# Margin comments on the Shiba relation and the algebraic tail

In the delocalised phase of the spin-boson model at $T=0$, the low-frequency absorption of $S_z=\sigma_z/2$ is fixed by the static susceptibility $\chi_0$ and the spectral density $G(\omega)\propto\omega^s$ of the bath:

$$\operatorname{Im}\chi(\omega)\simeq\pi\hbar\,G(\omega)\,\chi_0^2\qquad(\omega\to0^+).$$

The equilibrium correlation then decays as $t^{-(1+s)}$, and as $-1/t^2$ for an Ohmic bath. Here $\simeq$ means that the ratio of the two sides tends to one. The comments below supply the conventions, the four premises and the steps behind these statements.

### 1. Beside the Hamiltonian: where the factors of two sit

With $S_i=\sigma_i/2$, the unbiased model is

$$H=-\hbar\Delta S_x-S_zX+\sum_k\hbar\omega_k b_k^\dagger b_k,\qquad X=\sum_k\hbar\lambda_k\,(b_k+b_k^\dagger). \tag{1}$$

The bare level splitting is $\hbar\Delta$, the couplings $\lambda_k$ are real, and $[b_k,b_l^\dagger]=\delta_{kl}$. The modes form a continuum with spectral density

$$G(\omega)=\sum_k\lambda_k^2\,\delta(\omega-\omega_k)=2\alpha\,\omega_s^{1-s}\,\omega^s\,e^{-\omega/\omega_c},\qquad s>0. \tag{2}$$

Here $\alpha$ is the dimensionless coupling and $\omega_c$ the cutoff. The reference frequency $\omega_s$ drops out in the Ohmic case $s=1$.

A probe is added as $-f(t)S_z$. The force $f$ is thus an energy, and the susceptibility is an inverse energy. The probe and the bath operator $X$ couple to the same spin operator with the same sign, a fact used in comment 5.

### 2. Beside "susceptibility": one spectrum for response and correlation

Let $|0\rangle$ be the ground state of the coupled system, and let $|m\rangle$ be the excited states, with excitation energies $\hbar\nu_m$. The Kubo formula gives the linear response function

$$\chi(t)=\frac{i}{\hbar}\,\theta(t)\,\langle0|[S_z(t),S_z(0)]|0\rangle,\qquad \chi(\omega)=\int dt\,e^{i\omega t}\chi(t).$$

Inserting the eigenstates and integrating over $t$,

$$\chi(\omega)=\frac1\hbar\sum_m|\langle0|S_z|m\rangle|^2\left[\frac1{\nu_m-\omega-i0}+\frac1{\nu_m+\omega+i0}\right]. \tag{3}$$

For $\omega>0$ the imaginary part comes from the first fraction:

$$\operatorname{Im}\chi(\omega)=\frac\pi\hbar\sum_m|\langle0|S_z|m\rangle|^2\,\delta(\omega-\nu_m). \tag{4}$$

The same matrix elements make up the equilibrium correlation. When $\langle0|S_z|0\rangle=0$,

$$K(t)\equiv\langle0|S_z(t)S_z(0)|0\rangle=\frac\hbar\pi\int_0^\infty d\omega\,\operatorname{Im}\chi(\omega)\,e^{-i\omega t}. \tag{5}$$

The symmetrised correlation is $C(t)=\operatorname{Re}K(t)$, and for $t>0$ the response is $\chi(t)=-(2/\hbar)\operatorname{Im}K(t)$.

The nonlinear susceptibilities are needed as well. For a force $f(t)=\sum_jf_je^{-i\omega_jt}$, with frequencies of either sign and switched on in the remote past, they are the symmetric functions $\chi_n$ in

$$\langle S_z(t)\rangle_f=\sum_{n\ge1}\frac1{n!}\sum_{j_1\dots j_n}\chi_n(\omega_{j_1},\dots,\omega_{j_n})\prod_{r=1}^nf_{j_r}e^{-i\omega_{j_r}t}. \tag{6}$$

In particular $\chi_1=\chi$.

### 3. Beside "delocalised phase": what is assumed

The Shiba relation is derived from three premises.

**P1.** The ground state is unique, and $\chi(\omega)$ tends to a finite static value $\chi_0$ as $\omega\to0$. This is the meaning given here to "delocalised". By (3), $\chi_0>0$.

**P2.** The incoming operators $a_k=\lim_{t\to-\infty}e^{i\omega_kt}b_k(t)$ exist when smeared over smooth wave packets. The states they create from $|0\rangle$ span all excitations below some frequency $\omega_0>0$. In words, every low-lying excitation consists of bosons scattering off the dressed spin.

**P3.** There are constants $M$ and $E$ such that

$$|\chi_n(\omega_1,\dots,\omega_n)|\le n!\,M/E^n$$

for every $n$ and all positive frequencies with sum below $\omega_0$. At zero frequency this is Cauchy's estimate for a polarisation $\langle S_z\rangle_f$ that is analytic in a static force near $f=0$. The premise extends that estimate to low frequencies.

One consequence of P1 is immediate. The parity operator $\Pi=\sigma_x\exp(i\pi\sum_kb_k^\dagger b_k)$ reverses both $S_z$ and $X$ and leaves $S_x$ unchanged, so it commutes with $H$. A unique ground state is an eigenstate of $\Pi$, which gives $\langle0|S_z|0\rangle=0$. Since $\Pi$ also reverses the probe term, $\langle S_z(t)\rangle_f$ is odd in $f$. Hence $\chi_n=0$ for even $n$.

### 4. Beside the sum over states: which states they are

The Heisenberg equation of a mode follows from (1):

$$\dot b_k=-i\omega_kb_k+i\lambda_kS_z. \tag{7}$$

The operators $e^{i\omega_kt}b_k(t)$ obey Bose commutation rules at each time, and their limits $a_k$ inherit these rules. Shifting the time in the definition of $a_k$ by $\tau$ gives

$$e^{iH\tau/\hbar}\,a_k\,e^{-iH\tau/\hbar}=e^{-i\omega_k\tau}a_k.$$

So $a_k$ lowers the energy of the coupled system by $\hbar\omega_k$, and $a_k^\dagger$ raises it by the same amount. No state lies below the ground state, and therefore $a_k|0\rangle=0$. The states

$$|k_1\dots k_n\rangle=a_{k_1}^\dagger\cdots a_{k_n}^\dagger|0\rangle$$

are eigenstates of the full $H$, with excitation frequency $\omega_{k_1}+\dots+\omega_{k_n}$. By P2, below $\omega_0$ the sum in (4) can be written with

$$\sum_m|m\rangle\langle m|=\sum_{n\ge1}\frac1{n!}\sum_{k_1\dots k_n}|k_1\dots k_n\rangle\langle k_1\dots k_n|. \tag{8}$$

The factor $1/n!$ compensates for the orderings of the labels.

### 5. Beside the matrix element: why it is itself a susceptibility

Send in a coherent wave packet,

$$|\beta\rangle=\exp\Big(-\tfrac12\sum_k|\beta_k|^2\Big)\exp\Big(\sum_k\beta_ka_k^\dagger\Big)|0\rangle,$$

and define $b_k'(t)=b_k(t)-\beta_ke^{-i\omega_kt}$. The subtracted term solves the homogeneous part of (7), so $b_k'$ obeys (7) too. Its incoming operator is $a_k-\beta_k$, which annihilates $|\beta\rangle$. In the equations of motion of the spin, $X$ becomes $X'+f(t)$, where $X'$ is built from the $b_k'$ and

$$f(t)=\sum_k\hbar\lambda_k\left(\beta_ke^{-i\omega_kt}+\beta_k^*e^{i\omega_kt}\right).$$

For a wave packet this force vanishes in the remote past. The primed variables therefore describe the system that starts in its ground state and is driven by the classical force $f(t)$:

$$\langle\beta|S_z(t)|\beta\rangle=\langle S_z(t)\rangle_f .$$

Both sides are power series in $\beta_k$ and $\beta_k^*$. Set $t=0$ and collect the terms that contain no $\beta^*$. On the left the normalisation factor then becomes one and the bra becomes $\langle0|$, which leaves

$$\sum_n\frac1{n!}\sum_{k_1\dots k_n}\beta_{k_1}\cdots\beta_{k_n}\,\langle0|S_z|k_1\dots k_n\rangle .$$

On the right one obtains (6) with amplitudes $f_k=\hbar\lambda_k\beta_k$ at the positive frequencies $\omega_k$. Both sets of coefficients are symmetric in the labels, so they are equal:

$$\langle0|S_z|k_1\dots k_n\rangle=\hbar^n\lambda_{k_1}\cdots\lambda_{k_n}\,\chi_n(\omega_{k_1},\dots,\omega_{k_n}). \tag{9}$$

For one boson this reads $\langle0|S_z|k\rangle=\hbar\lambda_k\,\chi(\omega_k)$. No expansion in $\alpha$ has been made, and the $\chi$ that appears is the susceptibility of the coupled system.

### 6. Beside the square: why the susceptibility appears twice

Equation (4) contains the squared matrix element. Insert (8) and (9), and use (2) to turn each sum $\sum_k\lambda_k^2$ into an integral $\int d\omega\,G(\omega)$. For $0<\omega<\omega_0$ the result is $\operatorname{Im}\chi=\sum_nW_n$, with

$$W_n(\omega)=\frac{\pi\hbar^{2n-1}}{n!}\int_0^\infty\prod_{r=1}^n\big[d\omega_r\,G(\omega_r)\big]\,|\chi_n(\omega_1,\dots,\omega_n)|^2\,\delta\Big(\omega-\sum_r\omega_r\Big). \tag{10}$$

The even terms vanish by parity. In the term $n=1$ the delta function removes the single integral. Thus

$$\operatorname{Im}\chi(\omega)=\pi\hbar\,G(\omega)\,|\chi(\omega)|^2+W(\omega),\qquad W=W_3+W_5+\dots\ge0. \tag{11}$$

Division by $|\chi|^2$ gives an equivalent form,

$$-\operatorname{Im}\frac1{\chi(\omega)}=\pi\hbar\,G(\omega)+\frac{W(\omega)}{|\chi(\omega)|^2}. \tag{12}$$

The one-boson contribution to the imaginary part of $1/\chi$ is therefore $-\pi\hbar G$, whatever the value of $\Delta$.

### 7. Beside "at low frequency": why the many-boson terms drop out

Several bosons must share the frequency $\omega$, and this restricts their phase space. Write $G(\omega)\le A\omega^s$ with $A=2\alpha\omega_s^{1-s}$. The integral needed is an $n$-fold convolution of $\omega^s$. Its Laplace transform, with variable $q$, is $[\Gamma(1+s)/q^{1+s}]^n$, and inversion gives

$$\int_0^\infty\prod_{r=1}^n\big[d\omega_r\,\omega_r^s\big]\,\delta\Big(\omega-\sum_r\omega_r\Big)=\frac{\Gamma(1+s)^n}{\Gamma\big(n(1+s)\big)}\,\omega^{n(1+s)-1}. \tag{13}$$

Combining (10), (13) and P3,

$$W_n(\omega)\le\frac{\pi M^2}{\hbar\omega}\,\frac{n!\,z^n}{\Gamma\big(n(1+s)\big)},\qquad z=\frac{\hbar^2A\,\Gamma(1+s)\,\omega^{1+s}}{E^2}.$$

A bound on each term must still be summed. By Stirling's formula, the ratio of the bounds for $n+1$ and $n$ behaves at large $n$ as $z\,n^{-s}/(1+s)^{1+s}$. This tends to zero because $s>0$, so the series converges for every $z$. It starts at $n=3$, and hence

$$W(\omega)=O(z^3/\omega)=O(\omega^{3s+2}).$$

Now divide (11) by $G(\omega)$. The remainder $W/G$ is $O(\omega^{2s+2})$, and $|\chi(\omega)|^2\to\chi_0^2$ by P1. This gives the **generalised Shiba relation**

$$\boxed{\;\lim_{\omega\to0^+}\frac{\operatorname{Im}\chi(\omega)}{G(\omega)}=\pi\hbar\,\chi_0^2\;} \tag{14}$$

and, for the Ohmic bath,

$$\operatorname{Im}\chi(\omega)\simeq2\pi\alpha\,\hbar\omega\,\chi_0^2. \tag{15}$$

These hold at $T=0$ for any $\alpha$ and $s>0$ at which P1–P3 are met.

The prefactor depends on the normalisation of the spin. If the probe couples to $\sigma_z$ and $\sigma_z$ is observed, the susceptibility is $\chi^\sigma=4\chi$. With the same $G$, equation (15) then becomes $\operatorname{Im}\chi^\sigma\simeq\tfrac\pi2\alpha\hbar\omega\,(\chi_0^\sigma)^2$.

### 8. Beside "hence the tail": a fourth premise

Equation (14) concerns a single point of the spectrum. A sharp line at a finite frequency would add an undamped oscillation to (5), so the step to long times needs a statement about the whole spectrum. Define the remainder

$$R(\omega)=\operatorname{Im}\chi(\omega)-\pi\hbar\,G(\omega)\chi_0^2,$$

which is $o(\omega^s)$ by (14).

**P4.** For some integer $p>1+s$, the function $R$ has $p$ continuous derivatives on $\omega>0$. They obey $R^{(j)}=o(\omega^{s-j})$ as $\omega\to0$. At large $\omega$, $R$ and these derivatives are integrable and tend to zero.

The leading part of (5) is a gamma-function integral, so

$$K(t)=\frac{2\alpha\hbar^2\chi_0^2\,\omega_s^{1-s}\,\Gamma(1+s)}{(\omega_c^{-1}+it)^{1+s}}+\frac\hbar\pi\int_0^\infty d\omega\,R(\omega)\,e^{-i\omega t}. \tag{16}$$

The first term is $\chi_0^2$ times $\hbar^2\int_0^\infty G\,e^{-i\omega t}d\omega$, the correlation of $X$ in the uncoupled bath.

To bound the second term, split the integral at $\omega=1/t$. The lower part is $o(t^{-1-s})$ because $R=o(\omega^s)$. Integrate the upper part by parts $p$ times. The boundary terms have magnitude $|R^{(j)}(1/t)|/t^{j+1}$, and each is $o(t^{-1-s})$ by P4. What remains is bounded by $t^{-p}\int_{1/t}^\infty|R^{(p)}|\,d\omega$.

For any $\eta>0$ there is a fixed frequency below which $|R^{(p)}|\le\eta\,\omega^{s-p}$. That range contributes at most $\eta\,t^{-1-s}/(p-1-s)$, and the frequencies above it contribute $O(t^{-p})$. Since $\eta$ is arbitrary and $p>1+s$, the whole second term of (16) is $o(t^{-1-s})$.

With $i^{-(1+s)}=e^{-i\pi(1+s)/2}$, the **long-time tail** under P1–P4 is

$$\boxed{\;K(t)\simeq B\,\frac{e^{-i\pi(1+s)/2}}{t^{1+s}},\qquad B=2\alpha\hbar^2\chi_0^2\,\omega_s^{1-s}\,\Gamma(1+s)\;} \tag{17}$$

At long times the spin thus has the same correlation as the operator $\chi_0X$ of the free bath.

### 9. Beside the exponent: the sign and the vanishing amplitudes

The real and imaginary parts of (17) give

$$C(t)=-\frac{B\sin(\pi s/2)}{t^{1+s}}+o(t^{-1-s}),\qquad \chi(t)=\frac{2B\cos(\pi s/2)}{\hbar\,t^{1+s}}+o(t^{-1-s}).$$

The modulus of $K$ decays as $t^{-(1+s)}$ for every $s>0$, but its two parts need not. For even integer $s$ that power is absent from $C(t)$, and for odd integer $s$ it is absent from $\chi(t)$. For $0<s<2$ the correlation $C$ approaches zero from below. In the Ohmic case,

$$C(t)\simeq-\frac{2\alpha\hbar^2\chi_0^2}{t^2}, \tag{18}$$

while the response function has no $t^{-2}$ term.

Negative values of $C$ are also required by a sum rule. Inverting the cosine transform in (5) gives $\int_0^\infty C(t)\cos\omega t\,dt=\tfrac\hbar2\operatorname{Im}\chi(\omega)$. Letting $\omega\to0$ yields $\int_0^\infty C\,dt=0$. Since $C(0)=\tfrac14$, the correlation must change sign.

### 10. Beside "weak damping": what the renormalised splitting means

For $\alpha=0$, the operator $S_z$ connects the ground state to one excited state, with $\nu=\Delta$ and a matrix element of modulus $\tfrac12$. Equation (3) becomes

$$\chi_{\rm free}(\omega)=\frac{\Delta}{2\hbar\,(\Delta^2-\omega^2)}, \tag{19}$$

with static value $1/(2\hbar\Delta)$. For the coupled Ohmic system we *define* $\Delta_r$ by $\chi_0=1/(2\hbar\Delta_r)$. Equations (15) and (18) then read

$$\operatorname{Im}\chi(\omega)\simeq\frac{\pi\alpha\,\omega}{2\hbar\Delta_r^2},\qquad C(t)\simeq-\frac{\alpha}{2\Delta_r^2t^2}. \tag{20}$$

The tail of the $\sigma_z$ correlation is four times as large, $-2\alpha/(\Delta_rt)^2$.

To relate $\Delta_r$ to $\Delta$, apply a static force $f=\hbar\varepsilon$. The free spin then has splitting $\hbar\Lambda$, with $\Lambda=\sqrt{\Delta^2+\varepsilon^2}$. In its eigenbasis $S_z$ has diagonal elements $\pm\varepsilon/(2\Lambda)$ and off-diagonal elements of modulus $\Delta/(2\Lambda)$. Second-order perturbation theory in the $\lambda_k$ gives the ground-state energy to first order in $\alpha$:

$$E_0=-\frac{\hbar\Lambda}2-\frac\hbar4\int_0^\infty d\omega\,G(\omega)\left[\frac{\varepsilon^2}{\Lambda^2\omega}+\frac{\Delta^2}{\Lambda^2(\omega+\Lambda)}\right].$$

The bracket equals $1/\omega-\Delta^2/[\Lambda\omega(\omega+\Lambda)]$. For $s=1$, therefore,

$$E_0=-\frac{\hbar\Lambda}2-\frac{\alpha\hbar\omega_c}2+\frac{\alpha\hbar\Delta^2}{2\Lambda}\,g\!\left(\frac\Lambda{\omega_c}\right),\qquad g(x)=\int_0^\infty\frac{e^{-u}\,du}{u+x}=e^xE_1(x),$$

where $E_1$ is the exponential integral. By the Hellmann–Feynman theorem, $\chi_0=-\partial^2E_0/\partial f^2$ at $f=0$. This equals $-(\hbar^2\Delta)^{-1}\,dE_0/d\Lambda$ at $\Lambda=\Delta$. Using $g'=g-1/x$, one finds to first order in $\alpha$

$$\frac\Delta{\Delta_r}=2\hbar\Delta\chi_0=1+\alpha L,\qquad L=1+(1-x)\,g(x),\qquad x=\frac\Delta{\omega_c}. \tag{21}$$

For $x\to0$, $L\simeq\ln(\omega_c/\Delta)+1-\gamma_E$, with Euler's constant $\gamma_E$. The correction to $\chi_0$ is thus $\alpha$ multiplied by a logarithm of the cutoff.

The three-boson term can be evaluated in the same regime. The free polarisation $f/(2\sqrt{\hbar^2\Delta^2+f^2})$ has third derivative $\chi_3=-3/(2\hbar^3\Delta^3)$ at $f=0$. For $s=1$ and $n=3$, the integral (13) is $\omega^5/5!$. To lowest order in $\alpha$ and in $\omega/\Delta$, equation (10) gives

$$\frac{W_3}{W_1}=\frac{(\pi\hbar^5/3!)\,\chi_3^2\,(2\alpha)^3\,\omega^5/5!}{2\pi\alpha\hbar\omega/(2\hbar\Delta)^2}=\frac{\alpha^2}{20}\left(\frac\omega\Delta\right)^4. \tag{22}$$

### 11. Beside "long times": long compared with what

The limit (20) does not say when the tail overtakes the damped oscillation of the spin. To estimate that time, adopt a weak-damping model defined by three choices:

- In (12), keep the one-boson term and drop $W$.
- Use $G=2\alpha\omega$ at all frequencies, so that the cutoff enters through $\Delta_r$.
- Take $\operatorname{Re}(1/\chi)$ from (19), with $\Delta$ replaced by $\Delta_r$.

Then $1/\chi_w=(2\hbar/\Delta_r)(\Delta_r^2-\omega^2)-2\pi i\alpha\hbar\omega$, or

$$\chi_w(\omega)=\frac{\Delta_r}{2\hbar}\,\frac1{\Delta_r^2-\omega^2-2i\gamma\omega},\qquad\gamma=\frac\pi2\,\alpha\Delta_r. \tag{23}$$

Assume $\gamma<\Delta_r$ and put $\Omega=\sqrt{\Delta_r^2-\gamma^2}$. Equation (5) becomes

$$K_w(t)=\frac{\gamma\Delta_r}\pi\int_0^\infty\frac{\omega\,e^{-i\omega t}}{D(\omega)}\,d\omega,\qquad D(\omega)=(\omega^2-\Delta_r^2)^2+4\gamma^2\omega^2.$$

For $t>0$, rotate the path onto the negative imaginary axis, $\omega=-iy$. The arc at infinity contributes nothing, because the integrand is bounded there by a multiple of $|\omega|^{-3}$. One pole is enclosed clockwise, at $\omega_p=\Omega-i\gamma$, where $D'(\omega_p)=-8i\gamma\Omega\,\omega_p$. It adds $\pi e^{-i\omega_pt}/(4\gamma\Omega)$ to the integral. Taking the real part,

$$C_w(t)=P(t)\cos\Omega t+Q(t), \tag{24}$$

$$P(t)=\frac{\Delta_r}{4\Omega}\,e^{-\gamma t},\qquad Q(t)=-\frac{\gamma\Delta_r}\pi\int_0^\infty\frac{y\,e^{-yt}\,dy}{(y^2+\Delta_r^2)^2-4\gamma^2y^2}.$$

By Watson's lemma, the large-$t$ behaviour of $Q$ follows from expanding the denominator about $y=0$ and integrating term by term:

$$Q(t)=-\frac{\alpha}{2\Delta_r^2t^2}\left[1-\frac{12\,(1-2\gamma^2/\Delta_r^2)}{\Delta_r^2t^2}+O(t^{-4})\right].$$

The leading term reproduces (20). The envelope $P$ equals the magnitude of that term when $u=\gamma t$ satisfies

$$u^2e^{-u}=\frac{2\alpha\gamma^2\Omega}{\Delta_r^3}. \tag{25}$$

The left side has its maximum at $u=2$ and decreases beyond it. The root $u_*>2$ therefore defines a crossover time $t_*=u_*/\gamma$, after which the envelope stays below the magnitude of the tail.

### 12. Beside the formulas: one set of numbers

Take a model defect in a gate oxide, in which a charge tunnels between two sites labelled by $S_z=\pm\tfrac12$ and couples to an Ohmic bath at $T=0$. The assumed parameters are $\hbar\Delta$ = 0.02 meV, $\hbar\omega_c$ = 2 meV and $\alpha$ = 0.02. All results below belong to this model.

Equation (21) gives $L$ = 5.04, so that $\hbar\Delta_r$ = 0.0182 meV and $\chi_0$ = 27.5 meV⁻¹. By the Shiba relation, the initial slope of $\operatorname{Im}\chi$ against $\hbar\omega$ is $2\pi\alpha\chi_0^2$ = 95.2 meV⁻². At $\omega=\Delta_r/10$, the absorption from (23) is 1.020 times this linear law. At $\omega=\Delta/10$, the three-boson fraction (22) is 2.0 × 10⁻⁹.

The tail is $C(t)\simeq-b/t^2$, with $b=\alpha/(2\Delta_r^2)$ = 13.1 ps². The oscillation has period $2\pi/\Omega$ = 0.228 ns and decay time $1/\gamma$ = 1.15 ns. The two parts of (24) compare with the tail as follows.

| $t$ (ns) | $\Delta_rt$ | Envelope $P(t)$ | $Q(t)$ | Tail $-b/t^2$ |
|---|---|---|---|---|
| 0.2 | 5.52 | 0.210 | −2.53 × 10⁻⁴ | −3.28 × 10⁻⁴ |
| 1 | 27.6 | 0.105 | −1.29 × 10⁻⁵ | −1.31 × 10⁻⁵ |
| 10 | 276 | 4.28 × 10⁻⁵ | −1.31 × 10⁻⁷ | −1.31 × 10⁻⁷ |
| 30 | 828 | 1.26 × 10⁻¹² | −1.46 × 10⁻⁸ | −1.46 × 10⁻⁸ |

In the third row $Q$ already agrees with the tail to better than one part in a thousand, yet the envelope of the oscillation is still the larger term. Equation (25) places the crossover at $u_*$ = 15.6, that is, at $t_*$ = 18.0 ns, after 79 periods. The tail there has the value −4.03 × 10⁻⁸. In the last row the envelope has fallen below $|Q|$, so the correlation is negative whatever the phase of the oscillation, and its algebraic part is $-2\alpha\hbar^2\chi_0^2/t^2$ to better than one part in a thousand.

The envelope $P(t)$ drops through the straight line of the tail $b/t^2$ only at $t_*$ = 18.0 ns, long after $|Q(t)|$ has joined that line from below, which it has nearly done by $t$ = 1 ns. The plot shows these three magnitudes on logarithmic axes for $\alpha$ = 0.02 and $\hbar\Delta_r$ = 0.0182 meV. The time at which the tail becomes visible is thus set by the decay of the oscillation, not by the approach of $Q$ to its asymptotic form.

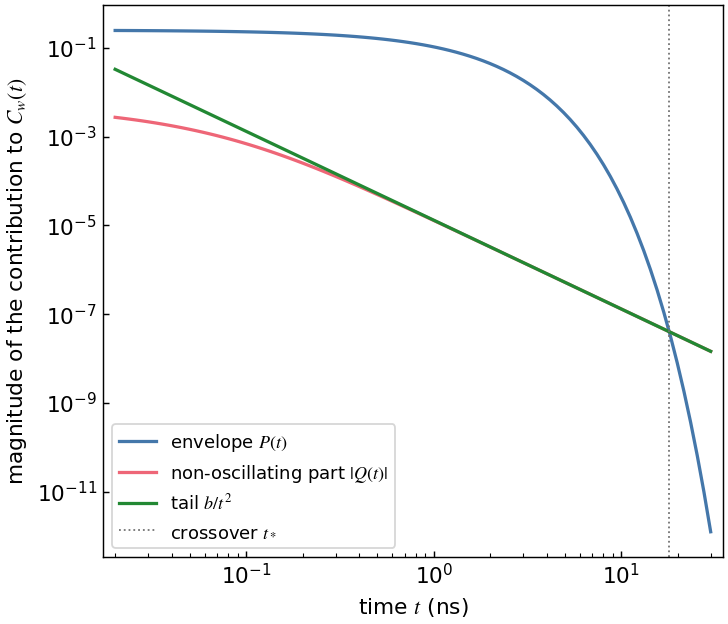

